\section*{Cluster--Bethe-lattice Green function of a ring: inferring level, hopping and ring size}

\subsection*{Model and conventions}

A ring of $N\ge 3$ atoms is cut from a net in which every atom has $z\ge 3$ neighbours; the diamond net of crystalline silicon has $z=4$. Each of the $z-2$ bonds cut at a ring atom is joined to the root of a Bethe branch, an infinite tree in which every atom has $q=z-1$ further neighbours leading away from the ring. The assumed electronic model has one orthonormal orbital per atom, a common level $\varepsilon$, and a hopping element $-t$, with $t>0$, on every bond:
\begin{equation}
H=\varepsilon\sum_i |i\rangle\langle i|-t\sum_{\langle il\rangle}\bigl(|i\rangle\langle l|+|l\rangle\langle i|\bigr).
\end{equation}
The ring atoms are numbered $j=0,\dots,N-1$ modulo $N$. With $w=E-\varepsilon$, the Green function and the moments of the local density of states are
\begin{equation}
G_j(E)=\langle j|(E-H)^{-1}|0\rangle,\qquad \mu_n=\langle 0|(H-\varepsilon)^n|0\rangle .
\end{equation}
The label B marks the same diagonal quantities for the Bethe lattice, the ring-free tree of coordination $z$. The band is the real interval $|w|\le 2\sqrt q\,t$, and $E$ lies off it. The root $\sqrt{w^2-4qt^2}$ has its cut on the band and behaves as $w$ at large $|w|$, so it is negative below the band.

\subsection*{Problem}

A calculation on one ring of the silicon net, terminated by Bethe branches with $z=4$, reports four elements of the Green function at the energy $E=-11.5$~eV, which lies below the band. The values are made for this exercise and rounded to four decimals, so each has an error of at most $h=0.00005$~eV$^{-1}$. The energy and the coordination carry no error.

\begin{center}
\begin{tabular}{lcccc}
\hline
$j$ & 0 & 1 & 2 & 3\\
\hline
$G_j$ (eV$^{-1}$) & $-0.2712$ & $-0.1225$ & $-0.0617$ & $-0.0454$\\
\hline
\end{tabular}
\end{center}

The task is to find $t$, $\varepsilon$ and $N$, with their errors, from the first three values, and to check the ring size against the fourth.

\subsection*{Statements}

\paragraph{1. Green function.} Each cut bond adds a self-energy $t^2g$ to its ring atom, where
\begin{equation}\label{eq:g}
g=\frac{w-\sqrt{w^2-4qt^2}}{2qt^2}.
\end{equation}
On the ring, with $\varphi_k=2\pi k/N$,
\begin{equation}\label{eq:sum}
G_j=\frac1N\sum_{k=0}^{N-1}\frac{e^{ij\varphi_k}}{w-(z-2)t^2g+2t\cos\varphi_k}.
\end{equation}
In terms of $y=-tg$ the sum is, for $0\le j\le N$,
\begin{equation}\label{eq:closed}
G_j=G_{\mathrm B}\,\frac{y^j+y^{N-j}}{1-y^N},\qquad G_{\mathrm B}=-\frac{y}{t(1-y^2)}.
\end{equation}
These elements obey $G_{N-j}=G_j$ and
\begin{equation}\label{eq:rec}
t\,(G_{j-1}+G_{j+1}-sG_j)=\delta_{j0},\qquad s=y+\frac1y .
\end{equation}

\paragraph{2. Moments.} The moments first depart from those of the Bethe lattice at order $N$:
\begin{equation}\label{eq:mom}
\mu_n=\mu_n^{\mathrm B}\quad(n<N),\qquad \mu_N=\mu_N^{\mathrm B}+2(-t)^N .
\end{equation}

\paragraph{3. Inversion.} Below the band $y=e^{-\kappa}$ with $\kappa>\frac12\ln q$. The elements $G_0,G_1,G_2$ at one such energy determine the parameters uniquely. With
\begin{equation}\label{eq:sD}
s=\frac{G_0+G_2}{G_1},\qquad \kappa=\operatorname{arcosh}\frac s2,\qquad D=G_0G_2-G_1^2,
\end{equation}
they are
\begin{equation}\label{eq:inv}
\begin{aligned}
t&=\frac{1}{2G_1-sG_0},\\
N&=\frac{2}{\kappa}\operatorname{arsinh}\frac{1}{2t\sqrt D},\\
\varepsilon&=E+t\,(e^{\kappa}+qe^{-\kappa}).
\end{aligned}
\end{equation}
The coordination enters $\varepsilon$ but neither $t$ nor $N$.

\paragraph{4. Errors.} Let $N$ in Eq.~\eqref{eq:inv} be treated as a continuous variable. To first order, errors $\delta G_j$ change the intermediate quantities by
\begin{equation}\label{eq:err1}
\begin{aligned}
\delta s&=\frac{\delta G_0-s\,\delta G_1+\delta G_2}{G_1},\qquad \delta\kappa=\frac{\delta s}{2\sinh\kappa},\\
\delta D&=G_2\,\delta G_0-2G_1\,\delta G_1+G_0\,\delta G_2,
\end{aligned}
\end{equation}
and the parameters by
\begin{equation}\label{eq:err2}
\begin{aligned}
\delta t&=t^2\,(s\,\delta G_0-2\,\delta G_1+G_0\,\delta s),\\
\delta N&=-\frac1\kappa\left[N\,\delta\kappa+\tanh\frac{\kappa N}{2}\left(\frac{2\,\delta t}{t}+\frac{\delta D}{D}\right)\right],\\
\delta\varepsilon&=(e^{\kappa}+qe^{-\kappa})\,\delta t+t\,(e^{\kappa}-qe^{-\kappa})\,\delta\kappa .
\end{aligned}
\end{equation}
For any parameter $p$ this has the form $\delta p=\sum_{j=0}^2 p_j\,\delta G_j$, with sensitivities $p_j=\partial p/\partial G_j$. If $|\delta G_j|\le h$, the first-order bound on $|\delta p|$ is $\Delta_p$; if the errors are also independent and uniformly distributed, the standard deviation is $\sigma_p$:
\begin{equation}\label{eq:bound}
\Delta_p=h\sum_j|p_j|,\qquad \sigma_p=\frac{h}{\sqrt3}\Bigl(\sum_j p_j^2\Bigr)^{1/2}.
\end{equation}
If instead each datum has a relative error of at most $\eta$, then to first order
\begin{equation}\label{eq:K}
\frac{|\delta D|}{D}\le K\eta,\qquad K=2+\frac{4\cosh^2[\kappa(N/2-1)]}{\sinh^2\kappa}.
\end{equation}
For $N>4$ the factor $K$ grows as $4(|w|/t)^{N-4}$ far below the band, so the determination of $D$ there demands increasingly precise data.

\subsection*{Solution}

Equation~\eqref{eq:sD} gives $s=2.7176$, $\kappa=0.8236$ and $D=0.001727$~eV$^{-2}$. The value of $\kappa$ exceeds $\frac12\ln q=0.5493$, as an energy below the band requires. Equation~\eqref{eq:inv}, with the bounds $\Delta_p$ as error limits, yields
\begin{equation}
\begin{aligned}
t&=(2.033\pm 0.003)\ \mathrm{eV},\\
\varepsilon&=(-4.193\pm 0.009)\ \mathrm{eV},\\
N&=6.019\pm 0.024.
\end{aligned}
\end{equation}
The last interval contains a single integer: the ring is six-membered.

The sensitivities follow from Eqs.~\eqref{eq:err1} and \eqref{eq:err2} by varying one datum at a time. In the table all energies are in eV and the data in eV$^{-1}$.

\begin{center}
\begin{tabular}{lccccc}
\hline
$p$ & $p_0$ & $p_1$ & $p_2$ & $\Delta_p$ & $\sigma_p$\\
\hline
$t$ & $20.4$ & $-33.1$ & $9.15$ & $0.0031$ & $0.0012$\\
$\varepsilon$ & $64.6$ & $-95.5$ & $24.2$ & $0.0092$ & $0.0034$\\
$N$ & $51.2$ & $-219$ & $210$ & $0.0240$ & $0.0089$\\
\hline
\end{tabular}
\end{center}

Each row has the sign pattern $(+,-,+)$, so the data errors $(h,-h,h)$ are the worst case for all three parameters. Repeating the full inversion with the data shifted in this way changes $N$ by $0.0242$, against the first-order value $0.0240$. The amplification factor of Eq.~\eqref{eq:K} is $K=36.8$.

The errors of $t$ and $\varepsilon$ have the correlation coefficient
\begin{equation}
\frac{h^2}{3\sigma_t\sigma_\varepsilon}\sum_j t_j\varepsilon_j=0.999.
\end{equation}
They therefore partly cancel in the lower band edge $E_{\mathrm b}=\varepsilon-2\sqrt q\,t$, whose sensitivities are $\varepsilon_j-2\sqrt q\,t_j$. The result is $E_{\mathrm b}=(-11.2335\pm 0.0016)$~eV, with a smaller bound than that of $\varepsilon$.

The fourth datum tests the ring size. For $N=6$ the symmetry $G_4=G_2$ turns Eq.~\eqref{eq:rec} at $j=3$ into $G_3=2G_2/s=-0.04541$~eV$^{-1}$, which rounds to the reported value. A five-membered ring would have $G_3=G_2=-0.0617$~eV$^{-1}$. A seven-membered ring would have $G_4=G_3$ and hence $G_3=G_2/(s-1)=-0.0359$~eV$^{-1}$. Both miss the datum by more than $100h$.

The four data follow the curve for $N=6$ in the figure, while the curves for $N=5$ and $N=7$, close to it at $j=0$, separate from it as $j$ grows. Each ring departs from the exponential decay of the Bethe lattice and has a minimum of $-G_j$ at $j=N/2$. The curves show Eq.~\eqref{eq:closed} with $j$ treated as continuous; unlike the test above, which starts from the reported $G_2$, they hold $t=2.033$~eV and $\kappa=0.8236$ fixed for every $N$.

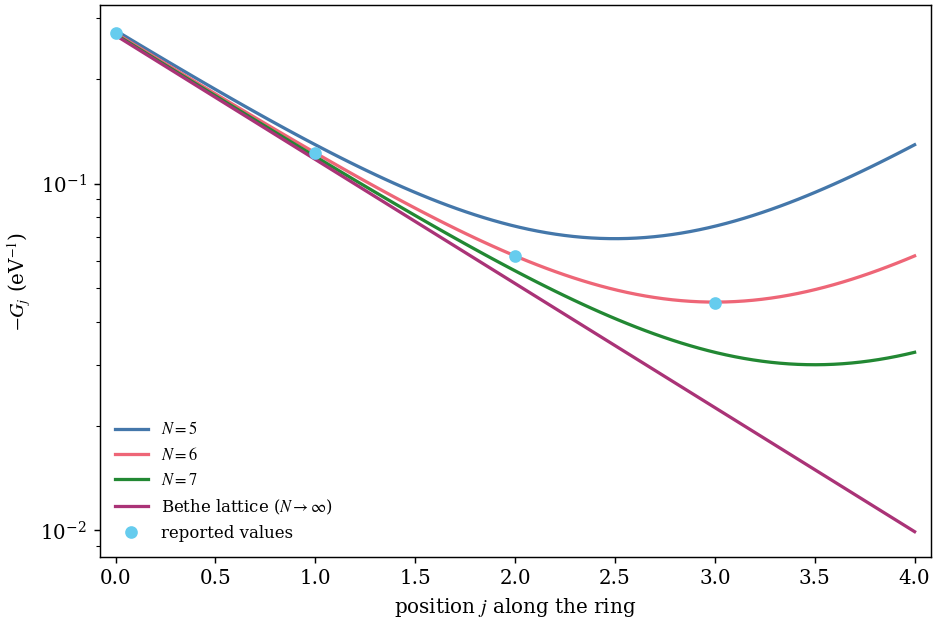

The data were generated with $N=6$ and the assumed values $t=2.03$~eV and $\varepsilon=-4.20$~eV. Each inferred parameter lies within its bound of the generating value. These energies belong to the one-orbital model and are not measured properties of silicon.

\subsection*{Proofs}

\paragraph{Statement 1.} Divide the orbitals into a set $A$ and the remainder $C$, coupled by the block $V$ of $H$. Eliminating $C$ from the linear equations for the resolvent gives its block on $A$ as
\begin{equation}\label{eq:schur}
\bigl[E-H_A-V(E-H_C)^{-1}V^\dagger\bigr]^{-1}.
\end{equation}
A branch attached by one bond thus adds $(-t)^2g$ to the level of the atom that carries it, where $g$ is the diagonal Green function at the root of the detached branch. Removing that root leaves $q$ copies of the branch, so
\begin{equation}\label{eq:quad}
g=\frac{1}{w-qt^2g},\qquad\text{that is,}\qquad w=-t\left(\frac1y+qy\right).
\end{equation}
A diagonal resolvent element behaves as $1/w$ at large $|w|$, which selects the solution~\eqref{eq:g}. By Eq.~\eqref{eq:quad}, $|y|=q^{-1/2}$ implies that $w$ lies on the band. Since $y$ is continuous off the band and vanishes at infinity, $|y|<q^{-1/2}<1$ there.

Now take the ring as $A$. Each of its atoms carries $z-2$ branches, and
\begin{equation}\label{eq:diag}
w-(z-2)t^2g=\frac1g+t^2g=-ts .
\end{equation}
The matrix inverted in Eq.~\eqref{eq:schur} has this diagonal element and the element $+t$ between ring neighbours, which gives Eq.~\eqref{eq:rec}. Its eigenvectors are the plane waves $e^{ij\varphi_k}/\sqrt N$, with eigenvalues $-ts+2t\cos\varphi_k$, which gives Eq.~\eqref{eq:sum}. An atom of the Bethe lattice carries $z$ branches, so $G_{\mathrm B}=1/(w-zt^2g)=g/(1-y^2)$, as stated in Eq.~\eqref{eq:closed}.

For $|y|<1$, summing two geometric series shows that
\begin{equation}
\frac{1}{-ts+2t\cos\varphi}=-\frac{y/t}{1-2y\cos\varphi+y^2}=G_{\mathrm B}\sum_{m=-\infty}^{\infty}y^{|m|}e^{im\varphi}.
\end{equation}
The average over $k$ in Eq.~\eqref{eq:sum} keeps the terms in which $m+j$ is a multiple of $N$. These have $|m|=j+lN$ or $|m|=N-j+lN$ with $l=0,1,2,\dots$, and the sum over $l$ gives Eq.~\eqref{eq:closed}.

\paragraph{Statement 2.} At large $|w|$ the resolvent expands as $G_0=\sum_n\mu_nw^{-n-1}$. Equation~\eqref{eq:closed}, together with $G_{\mathrm B}=w^{-1}+O(w^{-3})$ and $y=-t/w+O(w^{-3})$, gives
\begin{equation}
G_0-G_{\mathrm B}=\frac{2G_{\mathrm B}\,y^N}{1-y^N}=\frac{2(-t)^N}{w^{N+1}}+O(w^{-N-3}).
\end{equation}
Comparing coefficients proves Eq.~\eqref{eq:mom}. Since $\mu_n$ is $(-t)^n$ times the number of closed walks of $n$ steps, the factor 2 counts the two directions of travel round the ring.

\paragraph{Statement 3.} Below the band $g$ is negative, so $0<y<q^{-1/2}$. With $y=e^{-\kappa}$, Eq.~\eqref{eq:closed} becomes
\begin{equation}\label{eq:hyp}
G_j=-\frac{\cosh[\kappa(N/2-j)]}{2t\sinh\kappa\,\sinh(\kappa N/2)}.
\end{equation}
Equation~\eqref{eq:rec} at $j=1$ gives $s=2\cosh\kappa=(G_0+G_2)/G_1$, which fixes the positive number $\kappa$. At $j=0$, with $G_{-1}=G_1$, it gives $1/t=2G_1-sG_0$. The identity $\cosh(a+\kappa)\cosh(a-\kappa)-\cosh^2a=\sinh^2\kappa$, with $a=\kappa(N/2-1)$, leads to
\begin{equation}\label{eq:D}
D=\frac{1}{4t^2\sinh^2(\kappa N/2)}.
\end{equation}
At fixed $t$ and $\kappa$ this decreases monotonically with $N$ and tends to zero as $N\to\infty$, so a positive $D$ fixes one finite $N$. Finally, Eq.~\eqref{eq:quad} with $w=E-\varepsilon$ gives $\varepsilon$.

\paragraph{Statement 4.} Equation~\eqref{eq:err1} consists of the differentials of $sG_1=G_0+G_2$, of $s=2\cosh\kappa$ and of the definition of $D$. The differential of $1/t=2G_1-sG_0$ gives $\delta t$, and that of the last line of Eq.~\eqref{eq:inv} gives $\delta\varepsilon$. The logarithmic differential of Eq.~\eqref{eq:D} is
\begin{equation}
\frac{\delta D}{D}=-\frac{2\,\delta t}{t}-\coth\frac{\kappa N}{2}\,(N\,\delta\kappa+\kappa\,\delta N),
\end{equation}
and solving it for $\delta N$ completes Eq.~\eqref{eq:err2}. The bound $\Delta_p$ follows from the triangle inequality. An error uniform on $[-h,h]$ has variance $h^2/3$, so independent errors give two parameters $p$ and $p'$ the covariance $(h^2/3)\sum_jp_jp'_j$. This yields $\sigma_p$ and the correlation coefficient.

For relative errors of at most $\eta$, Eq.~\eqref{eq:err1} gives $|\delta D|\le2\eta(G_0G_2+G_1^2)=2\eta(D+2G_1^2)$. Inserting Eqs.~\eqref{eq:hyp} and \eqref{eq:D} proves Eq.~\eqref{eq:K}. For $N>4$ and large $\kappa$, $K\simeq4e^{(N-4)\kappa}$, while $e^{\kappa}\simeq|w|/t$ by Eq.~\eqref{eq:quad}.

\subsection*{The six-membered ring and the diamond net}

Iterating Eq.~\eqref{eq:quad} gives $g=w^{-1}+qt^2w^{-3}+2q^2t^4w^{-5}+\dots$, and inserting this in $G_{\mathrm B}=1/(w-zt^2g)$ gives
\begin{equation}
\mu_2^{\mathrm B}=zt^2,\qquad \mu_4^{\mathrm B}=z(z+q)t^4,\qquad \mu_6^{\mathrm B}=z(z^2+2zq+2q^2)t^6 .
\end{equation}
For $z=4$ these are $4t^2$, $28t^4$ and $232\,t^6$. The six-membered ring has the same second and fourth moments and $\mu_6=234\,t^6$. With the inferred hopping its excess is $2t^6=(141.0\pm 1.3)$~eV$^6$, where the bound is $12t^5\Delta_t$.

In the full diamond net a walk alternates between steps $+\mathbf d_a$ and $-\mathbf d_b$ along the four tetrahedral bond vectors, so closed walks have even length. These vectors span three dimensions and sum to zero. A walk of $2n$ steps therefore closes if and only if each vector is used equally often with both signs, and
\begin{equation}
\mu_{2n}^{\mathrm{dia}}=t^{2n}\sum_{n_1+n_2+n_3+n_4=n}\left(\frac{n!}{n_1!\,n_2!\,n_3!\,n_4!}\right)^2 .
\end{equation}
For $n=1,2,3$ this gives $4t^2$, $28t^4$ and $256\,t^6$. The agreement with the Bethe values through fifth order shows that no ring is shorter than six. Every six-membered ring through an atom then adds two closed walks of six steps, so the excess $24t^6$ corresponds to 12 such rings. The single ring with Bethe branches thus reproduces the moments of the one-orbital diamond net through $\mu_5$ and carries one twelfth of its excess in $\mu_6$.